# Compression of a grooved polishing pad with partial land area

A pad of thickness $h$ has grooves of depth $d$ and a land area fraction $f$. Under a nominal pressure $P$ its mean compression is

$$\delta = P\left[\frac{d}{fE}+\frac{h-d}{M}\right], \qquad M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .$$

$E$ is Young's modulus, $\nu$ is Poisson's ratio and $M$ is the confined modulus, which applies when lateral strain is blocked. The premises of section 2 lead to this result.

## 1 Geometry and conventions

- $z$ points up from the platen. The base fills $0<z<h-d$, and the lands fill $h-d<z<h$.
- $x$ points across the grooves and $y$ along them.
- $P$ is the wafer load divided by the nominal area, which includes lands and grooves.
- Compressive stresses $s_x,s_y,s_z$ and compressive strains $e_x,e_y,e_z$ are positive.
- $w$ is the downward displacement, and $u_x,u_y$ are displacements along $+x,+y$. Therefore
$$e_z=\frac{\partial w}{\partial z},\qquad e_x=-\frac{\partial u_x}{\partial x},\qquad e_y=-\frac{\partial u_y}{\partial y}.$$
- $\langle\cdot\rangle$ is the mean over one groove cell at fixed $z$, and $\langle\cdot\rangle_L$ is the mean over its land part.
- The mean compression $\delta$ is the mean of $w$ over the land tops.

## 2 Premises

1. **Material.** The pad is homogeneous, isotropic and linearly elastic, with small strains, $E>0$ and $0\le\nu<1/2$. Body forces are zero.
2. **Load.** The wafer presses on the land tops with uniform normal pressure and no friction. Groove walls and floors carry no traction.
3. **Platen.** The pad is bonded to a rigid platen, so all displacements vanish at $z=0$.
4. **Confinement.** Concentric grooves are treated locally as straight and parallel. Base displacements and stresses repeat from cell to cell, nothing varies along $y$, and $u_y=0$ in the base.
5. **Lands.** Each land is in uniform uniaxial stress: $s_x=s_y=0$.
6. **Joint.** The lands pass their uniform normal stress to the base without shear. Displacements at the joint are matched through the land mean of $w$; lateral displacements are not matched.
7. **No stress spreading term.** At the joint, the land mean of the base displacement is set equal to its cell mean.

Premises 5 to 7 replace the full elastic problem of the corner regions by a layer model. Section 8 derives the sign of the term removed by premise 7.

## 3 Land area fraction

Let the groove width be $g$ and the pitch $p$. Take a ring-shaped cell of width $p$ centred on a groove of mean radius $r_m>p/2$. The groove area is

$$\pi\left[\left(r_m+\tfrac g2\right)^2-\left(r_m-\tfrac g2\right)^2\right]=2\pi r_m g .$$

The same algebra gives the cell area $2\pi r_m p$. The radius cancels in the ratio:

$$f=1-\frac{2\pi r_m g}{2\pi r_m p}=1-\frac gp .$$

Every such ring has the same land fraction, and it equals that of straight grooves with the same $g$ and $p$.

## 4 Elastic law and the confined modulus

Hooke's law for an isotropic solid reads

$$E e_z=s_z-\nu(s_x+s_y),$$

with the corresponding equations for $x$ and $y$. Put $e=e_x+e_y+e_z$ and $\Sigma=s_x+s_y+s_z$. Adding the three equations gives

$$E e=(1-2\nu)\Sigma .$$

Since $s_x+s_y=\Sigma-s_z$, the first equation becomes

$$E e_z=(1+\nu)s_z-\nu\Sigma .$$

Insert $\Sigma=Ee/(1-2\nu)$ and solve for $s_z$:

$$s_z=\frac{E}{1+\nu}\left[e_z+\frac{\nu}{1-2\nu}(e_x+e_y+e_z)\right].$$

The coefficient of $e_z$ is

$$\frac{E}{1+\nu}\,\frac{(1-2\nu)+\nu}{1-2\nu}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)}=M .$$

Therefore

$$s_z=M e_z+\Lambda(e_x+e_y),\qquad \Lambda=\frac{E\nu}{(1+\nu)(1-2\nu)} .$$

With both lateral strains zero, $s_z=Me_z$. With both lateral stresses zero, Hooke's law gives $s_z=Ee_z$ instead.

The two compliances are related. Because $(1+\nu)(1-2\nu)=1-\nu-2\nu^2$,

$$\frac1M=\frac1E\,\frac{1-\nu-2\nu^2}{1-\nu}=\frac1E\left[1-\frac{2\nu^2}{1-\nu}\right].$$

Hence $M>E$ for $0<\nu<1/2$, and $M=E$ for $\nu=0$.

## 5 Shortening of the lands

Consider a cell of nominal area $A$. The wafer applies the force $PA$, and the lands carry it on the area $fA$. Vertical equilibrium gives

$$s_z fA=PA\quad\Rightarrow\quad s_z=\frac Pf .$$

The lands are uniaxial by premise 5, so

$$e_z=\frac{P}{fE}.$$

This strain is uniform over the land height $d$. Integrating $\partial w/\partial z=e_z$ from the joint to the top gives the shortening

$$\delta_L=\int_{h-d}^{h}\frac{P}{fE}\,dz=\frac{Pd}{fE}.$$

The factor $1/f$ enters once, through the stress. The shortening is a length along $z$ and needs no further area weighting.

## 6 Mean compression of the base

The base is loaded by $P/f$ below the lands and by zero below the grooves. Its stress varies with $x$, but its mean compression follows without solving for that variation.

**Mean stress.** Cut the cell at a height $z$ inside the base and consider the part above the cut. Periodicity makes the vertical forces on the two opposite side faces cancel. Faces normal to $y$ contribute no net force, because nothing varies along $y$. Groove surfaces are free of traction. The force on the cut therefore balances the wafer load:

$$\langle s_z\rangle=P\qquad\text{for every } 0<z<h-d .$$

**Mean lateral strain.** Periodicity of $u_x$ gives

$$\langle e_x\rangle=-\frac1p\int_0^p\frac{\partial u_x}{\partial x}\,dx=-\frac{u_x(p)-u_x(0)}{p}=0 .$$

Also $e_y=0$, because $u_y=0$. Local lateral strains may exist below the land edges, but their cell mean vanishes.

**Mean vertical strain.** Average the law of section 4. Since $M$ and $\Lambda$ are constants,

$$P=M\langle e_z\rangle+\Lambda\left(\langle e_x\rangle+\langle e_y\rangle\right)=M\langle e_z\rangle .$$

**Displacement.** The platen fixes $w=0$ at $z=0$. Averaging over the cell commutes with the derivative in $z$, so

$$\langle w\rangle_{z=h-d}=\int_0^{h-d}\langle e_z\rangle\,dz=\frac{P(h-d)}{M}.$$

This cell mean does not depend on how the stress spreads below the lands. Premises 5 and 7 were not used to obtain it.

## 7 Joining the two parts

The top of a land moves down by the land shortening plus the displacement of the base below it. Averaged over the lands,

$$\delta=\frac{Pd}{fE}+\langle w\rangle_{L,\,z=h-d}.$$

Premise 7 replaces the land mean by the cell mean, which section 6 supplies:

$$\boxed{\;\delta=P\left[\frac{d}{fE}+\frac{h-d}{M}\right]\;}$$

**Energy check.** In the layer model the base has the uniform strain $P/M$ and no lateral strain, so its lateral stresses do no work. The energy densities are $\tfrac12(P/f)^2/E$ in the lands and $\tfrac12P^2/M$ in the base. Per nominal area, the lands have volume $fd$ and the base has volume $h-d$:

$$U=\frac{P^2d}{2fE}+\frac{P^2(h-d)}{2M}.$$

Castigliano's theorem for a linear elastic body gives the displacement conjugate to the load:

$$\frac{dU}{dP}=\frac{Pd}{fE}+\frac{P(h-d)}{M}=\delta .$$

This agrees with the boxed result, including the single factor $1/f$.

## 8 Sign of the spreading term

Keep premises 1 to 6, drop premise 7, and take $P>0$ and $0<f<1$. Let $q(x)$ be the pressure on the top plane of the base: $q=P/f$ below lands and $q=0$ on groove floors. Split it as

$$q=P+q',\qquad \langle q'\rangle=0 .$$

By linearity the displacement of this plane splits too. The uniform part $P$ produces the uniform displacement $P(h-d)/M$. The part $q'$ produces a displacement $w'$. Section 6, applied to a load of zero mean, gives $\langle w'\rangle=0$.

The elastic energy stored by $q'$ alone, per nominal area, is $\tfrac12\langle q'w'\rangle$. Periodic side faces do no net work, and the platen does not move. The energy is positive because $q'$ is nonzero and the material is stable. Hence

$$0<\langle q'w'\rangle=\langle qw'\rangle-P\langle w'\rangle=\langle qw'\rangle .$$

The pressure $q$ is nonzero on the lands, which occupy the fraction $f$ of the cell:

$$\langle qw'\rangle=f\,\frac Pf\,\langle w'\rangle_L=P\langle w'\rangle_L .$$

It follows that $\langle w'\rangle_L>0$. The base sinks more below the lands than on the cell mean. Premise 7 therefore removes a positive contribution to $\delta$.

## 9 Consequences

**Compression added by grooving.** A solid pad of the same thickness, under the same confinement, has $\delta_0=Ph/M$. Subtract it and use the expression for $1/M$ from section 4:

$$\delta-\delta_0=Pd\left[\frac1{fE}-\frac1M\right]=\frac{Pd}{E}\left[\frac{1-f}{f}+\frac{2\nu^2}{1-\nu}\right].$$

The first term comes from the reduced load-bearing area. The second comes from the lateral freedom of the lands.

**Narrow-groove limit.** As $f\to1$ at fixed $d$, the first term vanishes and the second remains. For $\nu>0$ the formula then does not return to the solid pad, because premise 5 still gives the lands free lateral expansion. Letting $d\to0$ at fixed $f$ does give $\delta\to\delta_0$.

**Effective modulus.** Define $E_{\rm eff}=Ph/\delta$. Then

$$\frac1{E_{\rm eff}}=\frac{d/h}{fE}+\frac{1-d/h}{M}.$$

The layers add as compliances weighted by thickness, and the land layer has the modulus $fE$.

**Pad wear.** Remove a thickness $t<d$ from the land tops and leave the groove floors untouched. Then $h\to h-t$ and $d\to d-t$, while the base thickness $h-d$ is unchanged:

$$\delta(t)=P\left[\frac{d-t}{fE}+\frac{h-d}{M}\right],\qquad \frac{d\delta}{dt}=-\frac{P}{fE}.$$

At fixed pressure the compression falls linearly with the worn thickness.

**Lands held along the groove.** A uniaxial land has $e_y=-\nu P/(fE)$, an extension along the groove, whereas the base has $e_y=0$. To hold the lands to the strain of the base in this direction, replace premise 5 by $s_x=0$ and $e_y=0$. Hooke's law for $y$ gives $s_y=\nu s_z$, and then

$$e_z=\frac{s_z-\nu s_y}{E}=\frac{1-\nu^2}{E}\,s_z .$$

The land modulus becomes $E/(1-\nu^2)$, and the compression becomes

$$\delta_h=P\left[\frac{(1-\nu^2)d}{fE}+\frac{h-d}{M}\right]=\delta-\frac{\nu^2Pd}{fE}.$$

This variant measures how the result responds to the constraint along concentric lands.

## 10 Numerical illustration

Concentric grooves are 0.25 mm wide and 0.38 mm deep, at a pitch of 1.5 mm. The model pad has an assumed thickness of 2.0 mm, an assumed Young's modulus of 300 MPa and an assumed Poisson's ratio of 0.3. The assumed nominal pressure is 20 kPa. The compressions below are those of this model pad.

The land fraction is $f=1-g/p=$ 0.833, and the confined modulus is $M=$ 404 MPa. The land stress is $P/f=$ 24 kPa, which gives a land strain of 8.00 × 10⁻⁵.

| Quantity | Expression | Value |
|---|---|---|
| Land shortening | $Pd/(fE)$ | 30.4 nm |
| Base compression | $P(h-d)/M$ | 80.2 nm |
| Mean compression | $\delta$ | 111 nm |
| Solid pad | $Ph/M$ | 99.0 nm |
| Added by reduced area | $(Pd/E)(1-f)/f$ | 5.07 nm |
| Added by lateral freedom | $(Pd/E)\,2\nu^2/(1-\nu)$ | 6.51 nm |
| Effective modulus | $Ph/\delta$ | 362 MPa |
| Lands held along the groove | $\delta_h$ | 108 nm |

The lands occupy 19 % of the pad thickness and supply 27.5 % of the compression. In this model the lateral freedom of the lands adds more compression than the lost area does. The mean compression is $\delta=$ 111 nm.

The grooved pad, with its lands free or held along the groove, is compared with the solid pad as the groove width $g$ varies, at fixed $p=$ 1.5 mm, $d=$ 0.38 mm, $h=$ 2.0 mm, $E=$ 300 MPa, $\nu=$ 0.3 and $P=$ 20 kPa. Both grooved curves rise ever more steeply with $g$, and holding the lands lowers the compression only slightly. As $g\to0$ neither curve returns to the solid pad; with free lands the remaining gap is the 6.51 nm added by lateral freedom.

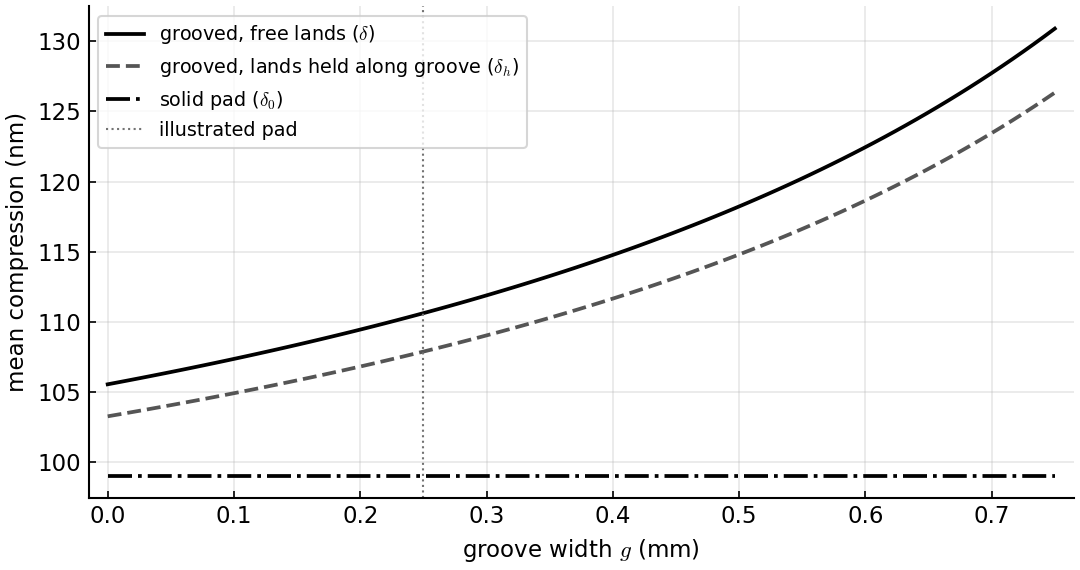

